\section*{Gravity sag of an edge-supported wafer}

A wafer is modelled as a disc of radius $a$, uniform thickness $h$ and uniform density $\rho$. Its material is linearly elastic and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$, where $0\le\nu<1/2$. Without load the disc is flat and free of stress. It rests horizontally on a ring at its edge. The ring fixes the height of the edge, exerts no bending moment on it and lets it slide radially without friction. The loads are the weight and the reaction of the ring.

The coordinate $r$ is the distance from the axis, and $z$ points vertically downward from the midplane, so that $-h/2\le z\le h/2$. The deflection $w(r)$ of the midplane is positive downward. A prime denotes $d/dr$, and $g$ is the acceleration of free fall. The quantity sought is the sag $w_0=w(0)$ relative to the supported edge.

Problems 1 to 4 use linear thin-plate theory. Its premises are small slopes, an unstretched midplane, and material lines that start normal to the midplane and stay straight, normal and of unchanged length. The stress $\sigma_z$ is dropped from Hooke's law. Problem 5 restores the stretching of the midplane and finds the ratio that governs it.

\subsection*{Problem 1. From curvature to bending moment}

The bending moments per unit length are
\begin{equation}
M_r=\int_{-h/2}^{h/2}\sigma_r\,z\,dz,\qquad
M_\theta=\int_{-h/2}^{h/2}\sigma_\theta\,z\,dz .
\label{momdef}
\end{equation}
Express them through the deflection $w(r)$.

\paragraph{Solution.}
Where the midplane has the slope $w'$, a line normal to it tilts by the same small angle. A point at depth $z$ therefore moves radially by $u_r=-z\,w'$. The radial strain is the derivative of this displacement. The tangential strain is the relative change in the circumference of a circle of radius $r$, which is $u_r/r$. Hence
\begin{equation}
\varepsilon_r=-z\,w'',\qquad \varepsilon_\theta=-z\,\frac{w'}{r}.
\label{strain}
\end{equation}
With $\sigma_z$ dropped, Hooke's law reads
\begin{equation}
\sigma_r=\frac{E}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_\theta),\qquad
\sigma_\theta=\frac{E}{1-\nu^2}(\varepsilon_\theta+\nu\varepsilon_r).
\label{hooke}
\end{equation}
Both stresses are proportional to $z$, so the moments contain the integral of $z^2$ over the thickness, which equals $h^3/12$. Inserting (\ref{strain}) and (\ref{hooke}) into (\ref{momdef}) gives
\begin{equation}
M_r=-D\left(w''+\nu\frac{w'}{r}\right),\qquad
M_\theta=-D\left(\frac{w'}{r}+\nu w''\right),
\label{moments}
\end{equation}
with the flexural rigidity
\begin{equation}
D=\frac{E h^3}{12(1-\nu^2)} .
\label{rigidity}
\end{equation}
Since each stress is proportional to $z$, a positive moment puts the lower half of the wafer, where $z>0$, under tensile stress in its direction. The factor $h^3$ has two sources: at given curvature the strain at a face grows with $h$, and the moment sums stress times lever arm over the thickness.

\subsection*{Problem 2. From weight to deflection equation}

Let $\tau$ be the shear stress $\sigma_{rz}$ and $Q=\int\tau\,dz$ the shear force per unit length. Both faces of the wafer are free of traction. Find $Q(r)$ and the differential equation for $w$.

\paragraph{Solution.}
The radial and vertical force balances of a volume element are
\begin{equation}
\frac{\partial\sigma_r}{\partial r}+\frac{\sigma_r-\sigma_\theta}{r}
+\frac{\partial\tau}{\partial z}=0,
\label{radial}
\end{equation}
\begin{equation}
\frac{\partial\tau}{\partial r}+\frac{\tau}{r}
+\frac{\partial\sigma_z}{\partial z}+\rho g=0 .
\label{vertical}
\end{equation}
The weight enters with a positive sign because $z$ points downward. Integrate (\ref{vertical}) over the thickness. The term with $\sigma_z$ vanishes because the faces carry no traction, and what remains is
\begin{equation}
\frac{1}{r}(rQ)'=-q,\qquad q=\rho g h .
\label{load}
\end{equation}
Here $q$ is the weight per unit area. No point force acts at the centre, so $rQ$ vanishes there, and integration gives
\begin{equation}
Q=-\frac{qr}{2}.
\label{shear}
\end{equation}
At the edge this is an upward force $qa/2$ per unit length. Multiplied by the circumference $2\pi a$ it gives $\pi a^2 q$, the weight of the wafer, as it must.

Next multiply (\ref{radial}) by $z$ and integrate over the thickness. In the last term an integration by parts yields $-Q$, since $\tau$ vanishes on the faces. The result is the moment balance
\begin{equation}
M_r'+\frac{M_r-M_\theta}{r}=Q .
\label{mombal}
\end{equation}
From (\ref{moments}), $M_r-M_\theta=-D(1-\nu)(w''-w'/r)$. When this is inserted, the terms with $\nu$ cancel:
\begin{equation}
M_r'+\frac{M_r-M_\theta}{r}
=-D\left(w'''+\frac{w''}{r}-\frac{w'}{r^2}\right).
\label{cancel}
\end{equation}
The bracket is the derivative of $(rw')'/r$. Together with (\ref{shear}) and (\ref{mombal}) this gives
\begin{equation}
D\,\frac{d}{dr}\left[\frac{1}{r}(r w')'\right]=\frac{qr}{2}.
\label{ode}
\end{equation}
Apart from its part in $D$, the Poisson ratio has left the differential equation. It returns through the condition at the edge.

\subsection*{Problem 3. The deflection profile}

Solve (\ref{ode}) for the wafer on its ring.

\paragraph{Solution.}
The ring fixes the height of the edge and exerts no moment, so the conditions at the edge are
\begin{equation}
w(a)=0,\qquad M_r(a)=0 .
\label{bc}
\end{equation}
At the centre the slope must be finite. A first integration of (\ref{ode}) gives $(rw')'/r=qr^2/(4D)+C$. A second one gives $rw'$ up to a constant, which vanishes because the slope is finite at $r=0$. Thus
\begin{equation}
w'=\frac{q r^3}{16D}+\frac{C r}{2}.
\label{slopeC}
\end{equation}
The condition of zero moment becomes
\begin{equation}
\frac{(3+\nu)q a^2}{16D}+\frac{(1+\nu)C}{2}=0,
\qquad
C=-\frac{(3+\nu)q a^2}{8(1+\nu)D}.
\label{constant}
\end{equation}
The slope is therefore
\begin{equation}
w'=-\frac{q r}{16D}\left(\frac{3+\nu}{1+\nu}\,a^2-r^2\right).
\label{slope}
\end{equation}
It is negative for $0<r\le a$, so the deflection falls steadily from the centre to the ring. A last integration with $w(a)=0$ yields
\begin{equation}
w(r)=\frac{q\,(a^2-r^2)}{64D}
\left(\frac{5+\nu}{1+\nu}\,a^2-r^2\right).
\label{profile}
\end{equation}
The largest deflection is the one at the centre.

\subsection*{Problem 4. The sag and its dependence on thickness}

Find $w_0$ in terms of the material constants and dimensions. How do the sag and the ratio $w_0/h$ change when the wafer is thinned at fixed radius?

\paragraph{Solution.}
At $r=0$, (\ref{profile}) gives
\begin{equation}
w_0=\frac{(5+\nu)\,q a^4}{64(1+\nu)D}.
\label{sagD}
\end{equation}
Insert $q=\rho g h$ and the rigidity (\ref{rigidity}). The factor $1-\nu^2=(1-\nu)(1+\nu)$ cancels the factor $1+\nu$ in the denominator, and
\begin{equation}
w_0=\frac{3(1-\nu)(5+\nu)}{16}\,\frac{\rho g a^4}{E h^2}.
\label{sag}
\end{equation}
Thinning lowers the load in proportion to $h$ and the rigidity in proportion to $h^3$. The sag, their quotient, grows as $h^{-2}$. A wafer thinned to half its thickness has half the weight and four times the sag.

The sag measured in thicknesses rises faster:
\begin{equation}
\frac{w_0}{h}=\frac{3(1-\nu)(5+\nu)}{16}\,\frac{\rho g a^4}{E h^3}.
\label{ratio}
\end{equation}
Halving the thickness multiplies this ratio by eight. The next problem shows that it controls the stretching which the linear theory leaves out.

\subsection*{Problem 5. Why the sag must be small against the thickness}

A disc that is bent into a bowl also stretches its midplane. Keep the shape of (\ref{profile}) but leave its amplitude $A$ free. Find the energy of stretching relative to that of bending, and the amplitude at which the total potential energy is stationary.

\paragraph{Solution.}
Let $\xi=r/a$ and define
\begin{equation}
B=\frac{3+\nu}{1+\nu},\qquad K=2B-1=\frac{5+\nu}{1+\nu}.
\label{BK}
\end{equation}
The trial deflection and its slope are
\begin{equation}
w=\frac{A}{K}(1-\xi^2)(K-\xi^2),\qquad
w'=-\frac{4A}{Ka}\,\xi(B-\xi^2).
\label{trial}
\end{equation}

\emph{Forces in the midplane.} Let $u(r)$ be the radial displacement of the midplane. To second order in the slope and first order in $u$, its strains are
\begin{equation}
e_r=u'+\frac{w'^2}{2},\qquad e_\theta=\frac{u}{r}.
\label{midstrain}
\end{equation}
The forces per unit length $N_r$ and $N_\theta$ obey Hooke's law, $Eh\,e_r=N_r-\nu N_\theta$ and $Eh\,e_\theta=N_\theta-\nu N_r$, and the radial balance $N_\theta=(rN_r)'$. Since $u=r e_\theta$, the displacement drops out of $e_r-(r e_\theta)'=w'^2/2$. Expressed through $N_r$, this relation reads
\begin{equation}
\frac{1}{r}\left(r^3N_r'\right)'=-\frac{Eh}{2}\,w'^2 .
\label{compat}
\end{equation}
The edge slides freely, so $N_r(a)=0$, and $N_r$ is finite at the centre. Two integrations give
\begin{equation}
N_r=\frac{EhA^2}{6K^2a^2}
\left[6B^2(1-\xi^2)-4B(1-\xi^4)+1-\xi^6\right].
\label{Nr}
\end{equation}

\emph{Energy of stretching.} This energy is half the integral of $N_re_r+N_\theta e_\theta$ over the area. The terms with $u$ combine to the derivative of $rN_ru$, which integrates to zero. What remains is
\begin{equation}
U_s=\frac{\pi}{2}\int_0^a N_r\,w'^2\,r\,dr
=\frac{4\pi EhA^4}{3K^4a^2}\,J,
\label{Us}
\end{equation}
\begin{equation}
J=\frac{B^4}{2}-B^3+\frac{5B^2}{6}-\frac{B}{3}+\frac{3}{56}.
\label{J}
\end{equation}

\emph{Energy of bending.} In the linear theory, Clapeyron's theorem equates the strain energy at equilibrium to half the work of the constant load $q$ on the final deflection. The ring does no work. At $A=w_0$ the bending energy is therefore $\pi q\int_0^a w\,r\,dr$. With $q=64Dw_0/(Ka^4)$ from (\ref{sagD}), and because this energy is quadratic in the deflection,
\begin{equation}
U_b=\frac{16\pi D(3K-1)}{3K^2a^2}\,A^2 .
\label{Ub}
\end{equation}
The two energies add, since the product of a uniform strain and a strain odd in $z$ integrates to zero over the thickness. Their ratio is
\begin{equation}
\frac{U_s}{U_b}=\lambda\,\frac{A^2}{h^2},\qquad
\lambda=\frac{3(1-\nu^2)J}{K^2(3K-1)} .
\label{lambda}
\end{equation}
The coefficient $\lambda$ is positive, because both energies are, and it depends on the Poisson ratio alone.

\emph{Amplitude.} Write $U_b=\alpha A^2$. The work of the weight is linear in $A$ and equals $2\alpha w_0^2$ at $A=w_0$, so it is $2\alpha w_0A$. The potential energy is
\begin{equation}
V=\alpha\left(A^2+\frac{\lambda A^4}{h^2}-2w_0A\right),
\label{V}
\end{equation}
and $dV/dA=0$ gives
\begin{equation}
A+\frac{2\lambda A^3}{h^2}=w_0 .
\label{cubic}
\end{equation}
The left side rises steadily with $A$, so there is one real root, and it lies between zero and $w_0$. Replacing $A$ by the larger $w_0$ in the cubic term bounds the relative shortfall:
\begin{equation}
0<1-\frac{A}{w_0}<2\lambda\left(\frac{w_0}{h}\right)^2 .
\label{bound}
\end{equation}
Within this family of shapes, the linear sag (\ref{sag}) is recovered when $w_0/h$ tends to zero. This is the meaning of the condition $w_0\ll h$. By (\ref{ratio}) the bound itself grows as $h^{-6}$ on thinning.

\subsection*{Problem 6. A wafer of 150 mm diameter}

A model wafer has the format of a GaAs wafer of 150 mm diameter and 675 $\mu$m thickness. It is isotropic by assumption, with the assumed parameters $E=$ 85 GPa, $\nu=$ 0.3 and $\rho=$ 5300 kg/m$^3$. Take $g=$ 9.81 m/s$^2$.

(a) Find the sag on an edge ring. (b) Find it again after thinning to half the thickness, and compare it with the amplitude from (\ref{cubic}). (c) Down to what thickness does the bound (\ref{bound}) stay at or below 0.01?

\paragraph{Solution.}
(a) The radius is $a=$ 75 mm. The weight per unit area is $q=$ 35.1 Pa and the rigidity is $D=$ 2.39 N\,m. Equation (\ref{sag}) gives
\begin{center}
$w_0=$ 29.5 $\mu$m.
\end{center}
This is 0.0438 of the thickness. For the assumed Poisson ratio, (\ref{lambda}) gives $\lambda=$ 0.131, and the bound (\ref{bound}) on the relative shortfall is 0.050\,\%. The linear result therefore serves for the full thickness.

(b) Half the thickness halves $q$, and the linear sag becomes four times as large. Solving (\ref{cubic}) for both thicknesses gives the last column of the table.

\begin{center}
\begin{tabular}{ccccc}
$h$ ($\mu$m) & $q$ (Pa) & $w_0$ ($\mu$m) & $w_0/h$ & $A$ ($\mu$m)\\
\hline
675 & 35.1 & 29.55 & 0.0438 & 29.53\\
337.5 & 17.5 & 118.2 & 0.350 & 114.7
\end{tabular}
\end{center}

For the thinned wafer, stretching lowers the amplitude by 2.9\,\% relative to the linear sag.

(c) Let $\epsilon$ be the permitted value of the bound. Setting $2\lambda(w_0/h)^2=\epsilon$ gives $w_0/h=\sqrt{\epsilon/(2\lambda)}$. Inserting (\ref{ratio}) and solving for the thickness yields
\begin{equation}
h_\epsilon=\left[\frac{3(1-\nu)(5+\nu)}{16}\,
\frac{\rho g a^4}{E}\sqrt{\frac{2\lambda}{\epsilon}}\,\right]^{1/3}.
\label{hmin}
\end{equation}
For $\epsilon=$ 0.01 this is 410 $\mu$m. The wafer of full thickness lies above this limit and the wafer of half thickness below it. These values belong to the isotropic model with its assumed parameters.

The thickness $h$ is varied in the plot of the linear sag $w_0$ and the amplitude $A$ from (\ref{cubic}), with $a=$ 75 mm, $E=$ 85 GPa, $\nu=$ 0.3, $\rho=$ 5300 kg/m$^3$ and $g=$ 9.81 m/s$^2$ held fixed. Above the marked thickness $h_\epsilon$ for $\epsilon=$ 0.01 the two curves nearly coincide. On thinning below it both deflections grow, but $A$ falls further and further behind $w_0$.

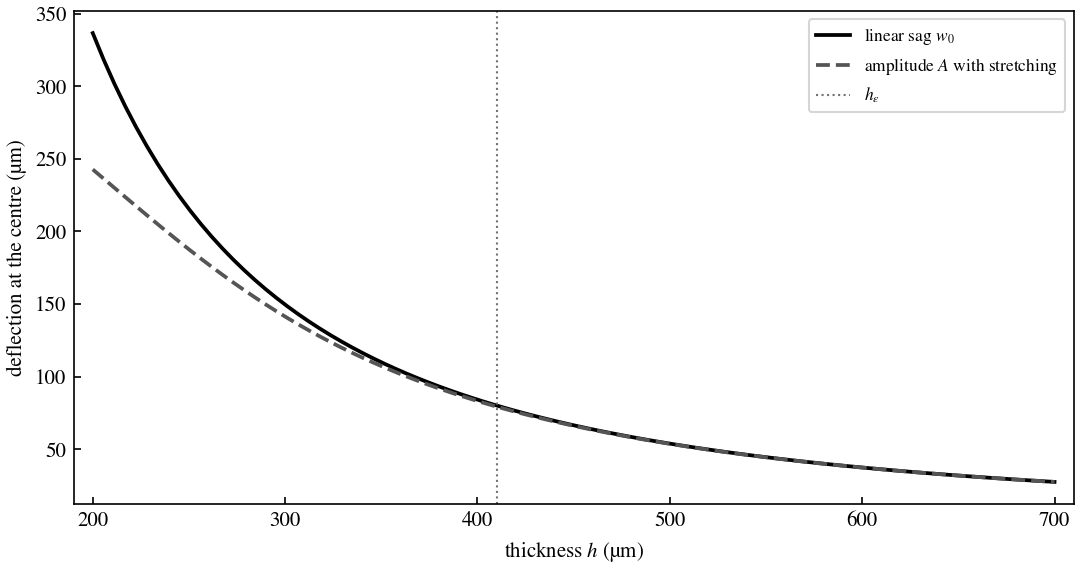

